# Matrix elements of σ dotted into vector spherical harmonics

An electron with spin couples to a magnetic field through $\boldsymbol\sigma\cdot\mathbf V$, where $\mathbf V$ is a vector field. On a sphere, such fields are built from three families: $\mathbf n\,C^k_q$, $\mathbf L C^k_q$ and $r\nabla C^k_q$. This text reduces the matrix elements of all three to those of the scalar function $C^k_q$, and then uses them to find the Breit energy of a two-electron ion.

## Premises and conventions

**Units and functions.** $\hbar=1$. The unit vector is $\mathbf n=\mathbf r/r$, the orbital angular momentum is $\mathbf L=-i\,\mathbf r\times\nabla$, and $\boldsymbol\sigma$ denotes the Pauli matrices. The normalised spherical harmonics $Y_{kq}$ have Condon–Shortley phases, and

$$C^k_q(\mathbf n)=\sqrt{\frac{4\pi}{2k+1}}\;Y_{kq}(\mathbf n).$$

**Spinor harmonics.** Orbital and spin parts are coupled in the order $(l,\tfrac12)$:

$$|\kappa m\rangle=\sum_{\mu=\pm1/2}\langle l,m-\mu;\tfrac12,\mu|j,m\rangle\,Y_{l,m-\mu}\,\chi_\mu .$$

The nonzero integer $\kappa$ fixes both $l$ and $j$:

- $\kappa=-(l+1)$ for $j=l+\tfrac12$,
- $\kappa=l$ for $j=l-\tfrac12$.

Thus $|\kappa|=j+\tfrac12$, and $\kappa$ and $-\kappa$ share the same $j$. A bracket $\langle\kappa_b|\dots|\kappa_a\rangle$ means the integral over the unit sphere with the adjoint spinor on the left. The labels $m_b$ and $m_a$ are understood and stay unchanged in every step.

**Parentheses.** In $(\mathbf L C^k_q)$ and $(r\nabla C^k_q)$ the derivatives act on $C^k_q$ alone. Both are ordinary vector functions of angle.

**Product rule for Pauli matrices.** If the components of $\mathbf A$ and $\mathbf B$ commute with $\boldsymbol\sigma$, then, with their order kept,

$$(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf B)=\mathbf A\cdot\mathbf B+i\boldsymbol\sigma\cdot(\mathbf A\times\mathbf B).\tag{1}$$

## The result

$$\langle\kappa_b|\boldsymbol\sigma\cdot\mathbf n\,C^k_q|\kappa_a\rangle=-\langle-\kappa_b|C^k_q|\kappa_a\rangle \tag{A}$$

$$\langle\kappa_b|\boldsymbol\sigma\cdot(\mathbf L C^k_q)|\kappa_a\rangle=(\kappa_a-\kappa_b)\langle\kappa_b|C^k_q|\kappa_a\rangle \tag{B}$$

$$\langle\kappa_b|\boldsymbol\sigma\cdot(r\nabla C^k_q)|\kappa_a\rangle=(\kappa_a+\kappa_b)\langle-\kappa_b|C^k_q|\kappa_a\rangle \tag{C}$$

## Step 1: the eigenvalue of σ·L

With $\mathbf J=\mathbf L+\tfrac12\boldsymbol\sigma$, squaring gives $\mathbf J^2=\mathbf L^2+\boldsymbol\sigma\cdot\mathbf L+\tfrac34$. On $|\kappa m\rangle$, therefore, $\boldsymbol\sigma\cdot\mathbf L$ has the value $j(j+1)-l(l+1)-\tfrac34$.

- For $j=l+\tfrac12$ this is $l=-\kappa-1$.
- For $j=l-\tfrac12$ this is $-l-1=-\kappa-1$.

Both cases read

$$\boldsymbol\sigma\cdot\mathbf L\,|\kappa m\rangle=-(\kappa+1)|\kappa m\rangle.\tag{2}$$

## Step 2: σ·n reverses the sign of κ

Apply (1) in both orders and add:

$$\{\boldsymbol\sigma\cdot\mathbf L,\boldsymbol\sigma\cdot\mathbf n\}=\mathbf L\cdot\mathbf n+\mathbf n\cdot\mathbf L+i\boldsymbol\sigma\cdot(\mathbf L\times\mathbf n+\mathbf n\times\mathbf L).$$

The operator $\mathbf n\cdot\mathbf L$ vanishes because $\mathbf L$ is perpendicular to $\mathbf r$. Since $[L_i,n_i]=0$ for each $i$, $\mathbf L\cdot\mathbf n$ vanishes too. The cross products follow from $[L_j,n_k]=i\epsilon_{jkl}n_l$:

$$(\mathbf L\times\mathbf n+\mathbf n\times\mathbf L)_i=\epsilon_{ijk}[L_j,n_k]=i\epsilon_{ijk}\epsilon_{jkl}n_l=2i\,n_i .$$

The anticommutator is thus $-2\,\boldsymbol\sigma\cdot\mathbf n$, which is the same as

$$\{\boldsymbol\sigma\cdot\mathbf L+1,\;\boldsymbol\sigma\cdot\mathbf n\}=0 .$$

By (2), $|\kappa m\rangle$ has eigenvalue $-\kappa$ of $\boldsymbol\sigma\cdot\mathbf L+1$. The anticommutator shows that $\boldsymbol\sigma\cdot\mathbf n|\kappa m\rangle$ has eigenvalue $+\kappa$. As a scalar under joint rotations of space and spin, $\boldsymbol\sigma\cdot\mathbf n$ also commutes with $\mathbf J$, so $j$ and $m$ are kept. Hence

$$\boldsymbol\sigma\cdot\mathbf n\,|\kappa m\rangle=\lambda\,|-\kappa\, m\rangle,$$

with $\lambda$ independent of $m$.

To find $\lambda$, take $m=\tfrac12$ and look along the $z$ axis. There $Y_{l0}=\sqrt{(2l+1)/4\pi}$, and every $Y_{lm}$ with $m\neq0$ vanishes, so the upper spinor component alone remains. The coupling coefficients are

$$\langle l0;\tfrac12\tfrac12|l+\tfrac12,\tfrac12\rangle=\sqrt{\frac{l+1}{2l+1}},\qquad
\langle l0;\tfrac12\tfrac12|l-\tfrac12,\tfrac12\rangle=-\sqrt{\frac{l}{2l+1}} .$$

The upper component is therefore $+\sqrt{|\kappa|/4\pi}$ for $\kappa<0$ and $-\sqrt{|\kappa|/4\pi}$ for $\kappa>0$. On the axis $\boldsymbol\sigma\cdot\mathbf n=\sigma_z$ leaves the upper component unchanged, while $|\kappa\rangle$ and $|-\kappa\rangle$ have opposite upper components. So $\lambda=-1$:

$$\boldsymbol\sigma\cdot\mathbf n\,|\kappa m\rangle=-|-\kappa\, m\rangle.\tag{3}$$

## Step 3: the radial family

The matrix $\boldsymbol\sigma\cdot\mathbf n$ is Hermitian, so it may act to the left. By (3) it turns $\langle\kappa_b|$ into $-\langle-\kappa_b|$, which proves (A).

A companion identity follows. Because $(\boldsymbol\sigma\cdot\mathbf n)^2=1$ and $C^k_q$ commutes with $\boldsymbol\sigma\cdot\mathbf n$,

$$\langle\kappa_b|C^k_q|\kappa_a\rangle=\langle\kappa_b|(\boldsymbol\sigma\cdot\mathbf n)\,C^k_q\,(\boldsymbol\sigma\cdot\mathbf n)|\kappa_a\rangle=\langle-\kappa_b|C^k_q|-\kappa_a\rangle.\tag{4}$$

## Step 4: the L family

$\mathbf L$ is a first-order differential operator without a constant term. For any spinor function $f$, the Leibniz rule gives

$$\boldsymbol\sigma\cdot\mathbf L\,(C^k_q f)=\boldsymbol\sigma\cdot(\mathbf L C^k_q)\,f+C^k_q\,\boldsymbol\sigma\cdot\mathbf L f .$$

The function we want is thus a commutator:

$$\boldsymbol\sigma\cdot(\mathbf L C^k_q)=[\boldsymbol\sigma\cdot\mathbf L,\;C^k_q].$$

In its matrix element, let the Hermitian operator $\boldsymbol\sigma\cdot\mathbf L$ act to the left in the first term and to the right in the second. Equation (2) supplies both eigenvalues:

$$\langle\kappa_b|[\boldsymbol\sigma\cdot\mathbf L,C^k_q]|\kappa_a\rangle=\bigl[-(\kappa_b+1)+(\kappa_a+1)\bigr]\langle\kappa_b|C^k_q|\kappa_a\rangle .$$

The bracket equals $\kappa_a-\kappa_b$, which proves (B).

## Step 5: the gradient family

Expanding the double cross product gives

$$\mathbf n\times\mathbf L=-i\,\mathbf n\times(\mathbf r\times\nabla)=-i\left(\mathbf r\,\frac{\partial}{\partial r}-r\nabla\right).$$

$C^k_q$ does not depend on $r$, so the radial derivative drops out and

$$r\nabla C^k_q=-i\,\mathbf n\times(\mathbf L C^k_q).$$

Now use (1) with $\mathbf A=\mathbf n$ and $\mathbf B=(\mathbf L C^k_q)$. Since $\mathbf n\cdot(\mathbf L C^k_q)=0$,

$$i\boldsymbol\sigma\cdot\bigl(\mathbf n\times(\mathbf L C^k_q)\bigr)=(\boldsymbol\sigma\cdot\mathbf n)\,\boldsymbol\sigma\cdot(\mathbf L C^k_q),$$

and therefore

$$\boldsymbol\sigma\cdot(r\nabla C^k_q)=-(\boldsymbol\sigma\cdot\mathbf n)\,\boldsymbol\sigma\cdot(\mathbf L C^k_q).$$

Acting to the left, $-\boldsymbol\sigma\cdot\mathbf n$ turns $\langle\kappa_b|$ into $+\langle-\kappa_b|$. Result (B), with $\kappa_b$ replaced by $-\kappa_b$, then gives the factor $\kappa_a-(-\kappa_b)=\kappa_a+\kappa_b$. This proves (C).

## Application: the Breit energy of a 1s² ion

### Model

Use atomic units, with $c$ the speed of light in these units, and set $\zeta=Z/c$, the fine-structure constant times $Z$. Each electron occupies the Dirac 1s orbital of a point charge $Z$, with $0<\zeta<1$. The Breit operator, without frequency dependence, is taken to first order:

$$B=-\frac{1}{2r_{12}}\left[\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\hat{\mathbf r}_{12})(\boldsymbol\alpha_2\cdot\hat{\mathbf r}_{12})\right],\qquad
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix}.$$

The 1s orbital has $\kappa=-1$ and is written

$$\phi_m=\frac1r\begin{pmatrix}iP(r)\,|-1\,m\rangle\\ Q(r)\,|1\,m\rangle\end{pmatrix}.$$

### The 1s current belongs to the L family

Let $\mathbf j_{ba}=\phi_b^\dagger\boldsymbol\alpha\phi_a$, where $a$ and $b$ denote the two values of $m$. For any vector field $\mathbf V(\mathbf n)$,

$$r^2\!\int\! d\Omega\;\mathbf j_{ba}\cdot\mathbf V=iPQ\left[\langle1\,b|\boldsymbol\sigma\cdot\mathbf V|-1\,a\rangle-\langle-1\,b|\boldsymbol\sigma\cdot\mathbf V|1\,a\rangle\right].$$

Insert the three families in turn.

- **$\mathbf V=\mathbf n C^k_q$.** By (A) the bracket is $-\langle-1\,b|C^k_q|-1\,a\rangle+\langle1\,b|C^k_q|1\,a\rangle$, which vanishes by (4).
- **$\mathbf V=r\nabla C^k_q$.** By (C) both terms carry the factor $\kappa_a+\kappa_b=0$.
- **$\mathbf V=\mathbf L C^k_q$.** By (B) the factors are $-2$ and $+2$. With (4) the bracket becomes $-4\langle1\,b|C^k_q|-1\,a\rangle$. The right-hand state has $l=0$ and the left-hand one $l=1$, so $k=1$ is required.

The three families together span the square-integrable vector fields on the sphere, and members of the $\mathbf L$ family are orthogonal to the other two families and to members with different $k$. The current is therefore a combination of the fields $\mathbf L C^1_q$, or equally of

$$\mathbf L n_i=i\,\mathbf e_i\times\mathbf n ,$$

where $\mathbf e_i$ are Cartesian unit vectors.

To fix the coefficients, use $|-1\,m\rangle=\chi_m/\sqrt{4\pi}$ and (3):

$$\langle1\,b|n_i|-1\,a\rangle=-\frac1{4\pi}\int d\Omega\;\chi_b^\dagger(\boldsymbol\sigma\cdot\mathbf n)n_i\chi_a=-\frac13(\sigma_i)_{ba}.$$

The projection on $\mathbf L n_i$ is thus $\tfrac43 iPQ(\sigma_i)_{ba}$, and that on $\mathbf e_i\times\mathbf n$ is $\tfrac43PQ(\sigma_i)_{ba}$. Since $\int d\Omega\,(\mathbf e_i\times\mathbf n)\cdot(\mathbf e_l\times\mathbf n)=\tfrac{8\pi}{3}\delta_{il}$,

$$\mathbf j_{ba}=\frac{PQ}{2\pi r^2}\,(\boldsymbol\sigma)_{ba}\times\mathbf n.\tag{5}$$

### The second part of the Breit operator drops out

From $\partial_i\partial_j r=(\delta_{ij}-\hat r_i\hat r_j)/r$, the operator can be rewritten as

$$B=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r_{12}}-\frac12(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)\,r_{12},$$

where the gradients act on $r_{12}$ alone. For fixed $\mathbf r_2$, the last term projects $\mathbf j(\mathbf r_1)$ on gradients $\nabla_1F$. On each sphere $r_1\neq r_2$, the expansion $F=\sum F_{kq}(r_1)C^k_q$ gives

$$\nabla_1F=\sum_{kq}\left[F_{kq}'\,\mathbf n C^k_q+\frac{F_{kq}}{r_1}\,r_1\nabla_1 C^k_q\right].$$

Both projections are zero, as just shown. The term $-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2/r_{12}$ remains.

### Spin and angles

The 1s² determinant is a singlet in the two labels $m$, so $\langle\sigma_{1i}\sigma_{2j}\rangle=-\delta_{ij}$. Hence

$$\langle(\boldsymbol\sigma_1\times\mathbf n_1)\cdot(\boldsymbol\sigma_2\times\mathbf n_2)\rangle=-3\,\mathbf n_1\cdot\mathbf n_2+\mathbf n_1\cdot\mathbf n_2=-2\,\mathbf n_1\cdot\mathbf n_2 .$$

The Legendre expansion of $1/r_{12}$ gives

$$\int d\Omega_1d\Omega_2\,\frac{\mathbf n_1\cdot\mathbf n_2}{r_{12}}=8\pi^2\cdot\frac23\,\frac{r_<}{r_>^2}=\frac{16\pi^2}{3}\frac{r_<}{r_>^2}.$$

With the two prefactors $1/(2\pi)$ from (5),

$$\Delta E=\frac83\int_0^\infty\!\!\int_0^\infty dr_1dr_2\;(PQ)_1(PQ)_2\,\frac{r_<}{r_>^2}.\tag{6}$$

### Radial functions

For energy $E$, including the rest energy $c^2$, the Dirac equation with $\kappa=-1$ reads

$$c\left(P'-\frac Pr\right)=-\left(E+c^2+\frac Zr\right)Q,\qquad
c\left(Q'+\frac Qr\right)=\left(E-c^2+\frac Zr\right)P .$$

Put $\gamma=\sqrt{1-\zeta^2}$. Substitution shows that $P\propto r^\gamma e^{-Zr}$, $Q=tP$, $t=\zeta/(1+\gamma)$ and $E=\gamma c^2$ solve both equations: the terms in $1/r$ and the constant terms balance separately, because $1-\gamma^2=\zeta^2$.

Normalisation requires $\int_0^\infty(P^2+Q^2)\,dr=1$, so

$$P^2+Q^2=w(r)=\frac{(2Z)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2Zr},\qquad PQ=\frac{t}{1+t^2}\,w=\frac\zeta2\,w .$$

The last step uses $(1+\gamma)^2+\zeta^2=2(1+\gamma)$.

Insert this in (6), set $x=2Zr_>$ and $r_<=u\,r_>$, and count the two equal regions $r_1<r_2$ and $r_1>r_2$:

$$\int\!\!\int w_1w_2\frac{r_<}{r_>^2}\,dr_1dr_2=\frac{4Z}{\Gamma(2\gamma+1)^2}\int_0^1\!du\,u^{2\gamma+1}\!\int_0^\infty\!dx\,x^{4\gamma}e^{-x(1+u)} .$$

The $x$ integral is $\Gamma(4\gamma+1)/(1+u)^{4\gamma+1}$. Multiplying by $\tfrac83\cdot\tfrac{\zeta^2}{4}$ yields, in hartree,

$$\Delta E=\frac83\,Z\zeta^2\,\frac{\Gamma(4\gamma+1)}{\Gamma(2\gamma+1)^2}\int_0^1\frac{u^{2\gamma+1}}{(1+u)^{4\gamma+1}}\,du.\tag{7}$$

As $\zeta\to0$, $\gamma\to1$. The gamma-function ratio tends to 6, and the integral to $\left[u^4/4(1+u)^4\right]_0^1=1/64$. The leading form is therefore $\Delta E_0=Z\zeta^2/4$.

### Numerical illustration: two-electron tungsten

For tungsten stripped to two electrons, $Z=74$. Within the model above:

| Quantity | Value |
|---|---|
| $\zeta$ | 0.5400 |
| $\gamma$ | 0.8417 |
| gamma-function ratio in (7) | 4.169 |
| integral in (7) | 0.02485 |
| $\Delta E$ from (7) | 162.2 eV |
| leading form $\Delta E_0$ | 146.8 eV |

The Breit interaction raises the energy of this model ion by 162.2 eV, which is 1.105 times the leading form.

The Breit energy of the 1s² ion is plotted against the nuclear charge $Z$, both from (7) and in its leading form $\Delta E_0=Z\zeta^2/4$; the vertical line marks tungsten. The two curves are almost indistinguishable for light ions, and the full result rises increasingly above the leading form as $Z$ grows.

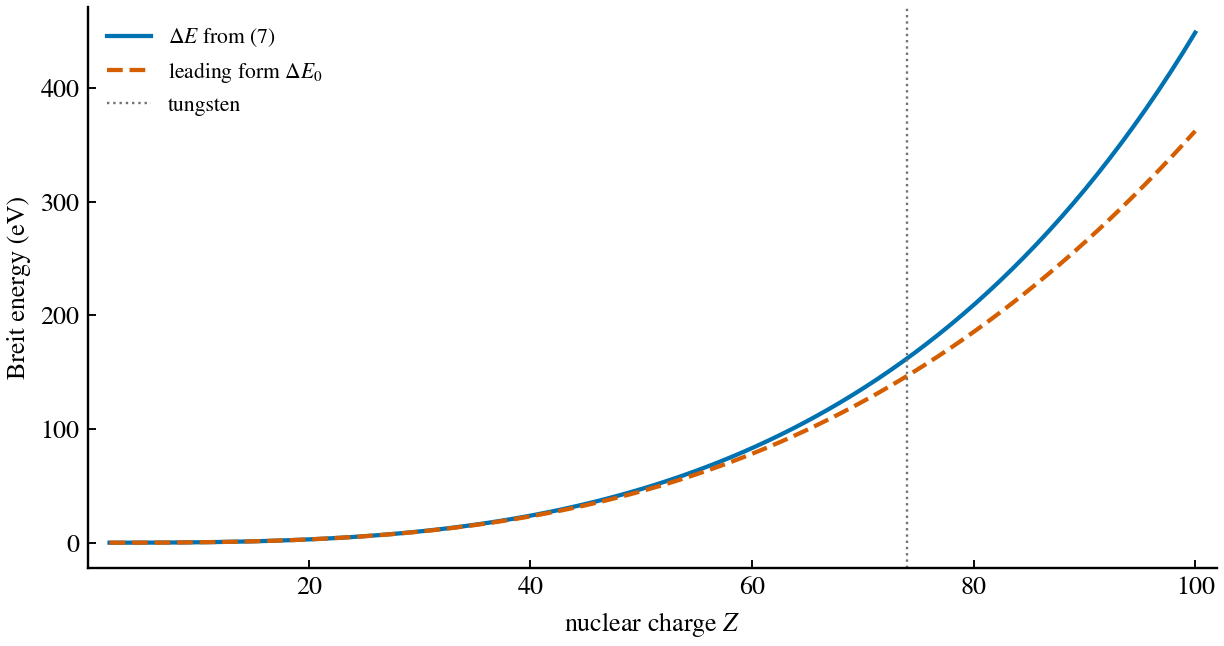

